CAPILLARY SPREADING AND CHANNEL FILLING IN UV IMPRINT: PROBLEMS AND SOLUTIONS

Conventions and premises

A liquid of constant viscosity η and surface tension γ lies between two rigid, parallel, smooth plates, the template and the substrate. The gap is h(t), and w = −dh/dt is the closing speed. Pressures p are measured relative to the ambient gas, which escapes freely and stays at constant pressure. The contact angles θ₁ and θ₂, measured through the liquid, are constant, and c = (cos θ₁ + cos θ₂)/2 is taken positive. The template is unloaded: its holder carries its weight and adds no further force. The liquid does not slip at the plates, does not evaporate and does not break up under tension. Gravity in the liquid and the inertia of both the liquid and the template are neglected. Each drop is a disc of radius R and volume V = πR²h, with h ≪ R.

PROBLEM 1. Capillary pressure
Find the liquid pressure just inside the edge of the drop.

Solution. Since h ≪ R, the curvature of the edge in the plane of the plates is dropped, and the meniscus is a circular arc of radius ρ in the vertical section. Its tangent angle s, measured from the plate, runs from θ₁ to π − θ₂. The height spanned by the arc is

h = ∫ ρ sin s ds = ρ (cos θ₁ + cos θ₂) = 2ρc.

For c > 0 the arc is concave towards the gas, so the liquid pressure is lower than the gas pressure by γ/ρ:

p(R) = −2γc/h.

PROBLEM 2. Flow in a thin gap
Relate the mean velocity to the pressure gradient.

Solution. Let G = −dp/dr, and let z be the height above the substrate. In a thin gap p does not vary with z, and the force balance on the liquid is η d²u/dz² = −G. With u = 0 at z = 0 and z = h,

u(z) = G z(h − z)/(2η).

Averaging over the gap gives

ū = (1/h) ∫₀ʰ u dz = G h²/(12η).

PROBLEM 3. Viscous resistance to closing
The plates approach at speed w. Find the pressure in the disc and the viscous force that pushes the plates apart.

Solution. The volume displaced inside radius r leaves through the cylinder of radius r:

πr²w = 2πrh ū, so ū = rw/(2h).

Problem 2 then gives −dp/dr = 12ηū/h² = 6ηwr/h³. Integration from r to R yields

p(r) − p(R) = 3ηw(R² − r²)/h³.

The force from this excess pressure is

F = ∫₀ᴿ [p(r) − p(R)] 2πr dr = 3πηwR⁴/(2h³).

PROBLEM 4. The thinning law
Find h(t) for a single drop that starts at gap h₀.

Solution. The edge pressure of Problem 1 acts over the whole disc and pulls the plates together with the force 2πγcR²/h. The direct pull of the surface along the contact line, 2πRγ sin θ₁ at the template, is smaller than this by the factor h sin θ₁/(Rc). It is dropped because h ≪ R, with c not small.

Energy check: by Young's law, wetting both discs changes the surface energy by E = −2πR²γc = −2γcV/h. The pull is dE/dh = 2γcV/h² = 2πγcR²/h, as before.

Since the template is unloaded and its inertia is neglected, the net force on it is zero:

3πηwR⁴/(2h³) = 2πγcR²/h, so w = 4γch²/(3ηR²).

With R² = V/(πh),

dh/dt = −4πγc h³/(3ηV).

Since d(1/h²)/dt = −(2/h³) dh/dt = 8πγc/(3ηV) is constant,

1/h² − 1/h₀² = 8πγc t/(3ηV).

In terms of the radius, with 1/h = πR²/V and R₀ the radius at gap h₀,

t = 3πη(R⁴ − R₀⁴)/(8γcV).

PROBLEM 5. Many small drops
The same total volume V is divided into N equal drops. Compare the times needed to go from h₀ to h while the drops remain separate discs.

Solution. Written with its volume, a drop of volume v resists closing with the force 3ηwv²/(2πh⁵) and pulls with the force 2γcv/h². For N drops of volume v = V/N the totals are

resistance: 3ηwV²/(2πNh⁵),
pull: 2γcV/h².

Subdivision leaves the pull unchanged and divides the resistance by N. At each gap the closing speed is therefore N times larger, and

t(N drops) = t(1 drop)/N

for the same h₀, h and total volume.

PROBLEM 6. Filling a slit of fixed height
A slit channel of fixed height h, much wider than it is high, is fed from a pool at ambient pressure. Its far end is vented. Find the filled length L(t), with L(0) = 0, and compare the filling time with the spreading time of a drop.

Solution. The pressure falls from 0 at the entrance to −2γc/h at the front. The flow rate is the same at every section, so the gradient is uniform, G = 2γc/(hL). The front moves with the mean velocity of Problem 2:

dL/dt = (h²/12η) · 2γc/(hL) = γch/(6ηL).

Hence d(L²)/dt = γch/(3η), and

L² = γch t/(3η).

Filling a length L = R takes t(slit) = 3ηR²/(γch). For a drop that ends at radius R and gap h, inserting V = πR²h in Problem 4 gives

t(drop) = [3ηR²/(8γch)] (1 − h²/h₀²).

The ratio is t(drop)/t(slit) = (1 − h²/h₀²)/8. The drop takes less than one eighth of the slit's time.

PROBLEM 7. One drop under a quartz template
A single drop of 100 nL is centred under a quartz template of 26 mm × 33 mm. The template is treated as rigid, so no elastic property of quartz enters. The model resist has an assumed viscosity of 0.005 Pa s, an assumed surface tension of 0.03 N/m and an assumed mean cosine c = 0.95. The assumed starting gap is 10 µm.

(a) At what gap does the disc reach the template edge?
(b) How long does this take?
(c) How long does it take with 100 equal drops on a regular grid?
(d) How long does a channel of height 100 nm and length 20 µm take to fill under the conditions of Problem 6?

Solution.

(a) The disc first meets the two long edges, at a radius equal to half the short side, R = 13.0 mm. The gap is then

h = V/(πR²) = 188 nm.

The disc covers a fraction 0.619 of the template at this moment. Spread evenly over the full rectangle, the same volume would form a film of thickness 117 nm. That thickness must not be inserted in the thinning law, because a circular disc cannot fill the rectangle. The calculation therefore stops at first contact with the edge.

(b) Problem 4 gives

t = [3ηV/(8πγc)] (1/h² − 1/h₀²) = 59.0 s.

Complete coverage takes longer than this, since part of the template is still dry.

The suction at the edge has reached 2γc/h = 303 kPa, which exceeds one standard atmosphere. If the ambient gas is at one atmosphere, the liquid at the edge is under tension, and the result relies on the premise that it does not break up.

(c) Divide the template into 10 × 10 equal cells with one drop at the centre of each. Each drop has volume V/N, and its disc meets its neighbours at radius R/√N. The gap at contact is (V/N)/(πR²/N) = V/(πR²), the same as in (a). Problem 5 therefore applies between equal gaps:

t = 0.590 s.

The curve for the grid of 100 drops stays below that for the single drop by the same factor all the way to contact. Plotted is the time from the start against the disc radius, as a fraction of its value at first contact with the template edge (one drop) or with the neighbouring discs (grid). Both curves hold for a total volume of 100 nL, a starting gap of 10 µm, η = 0.005 Pa s, γ = 0.03 N/m and c = 0.95.

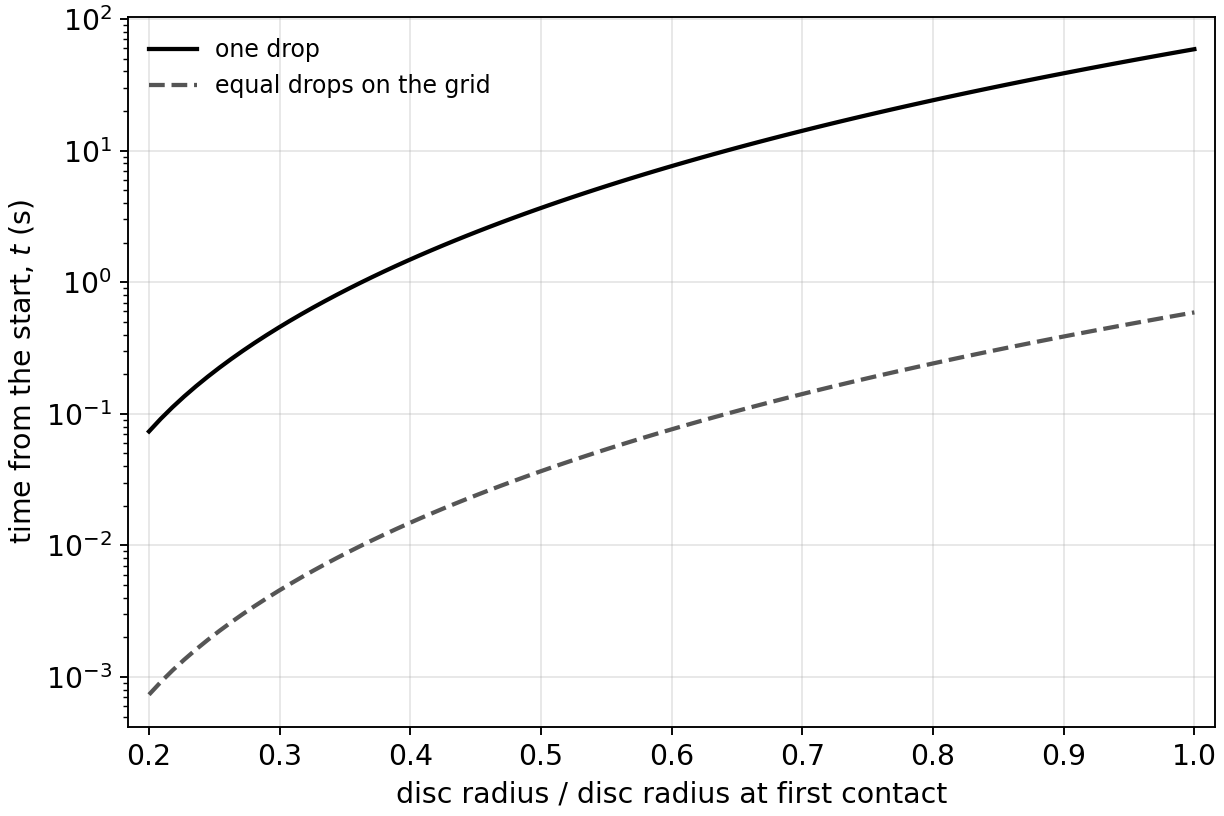

The premise h ≪ R is most strained at the start, because h/R = h√(πh/v) for a drop of volume v falls as the gap closes. For these small drops the starting value is h₀/R₀ = 0.056.

(d) Problem 6 gives

t = 3ηL²/(γch) = 2.11 ms.

In this model the short channel fills in less than a hundredth of the time that the drops in (c) need to meet. By contrast, a fixed slit with the gap found in (a) and a length equal to the disc radius there would need 472 s, about eight times the spreading time in (b).

Results
Drop: 1/h² − 1/h₀² = 8πγct/(3ηV).
N equal drops: the time is divided by N.
Slit: L² = γcht/(3η).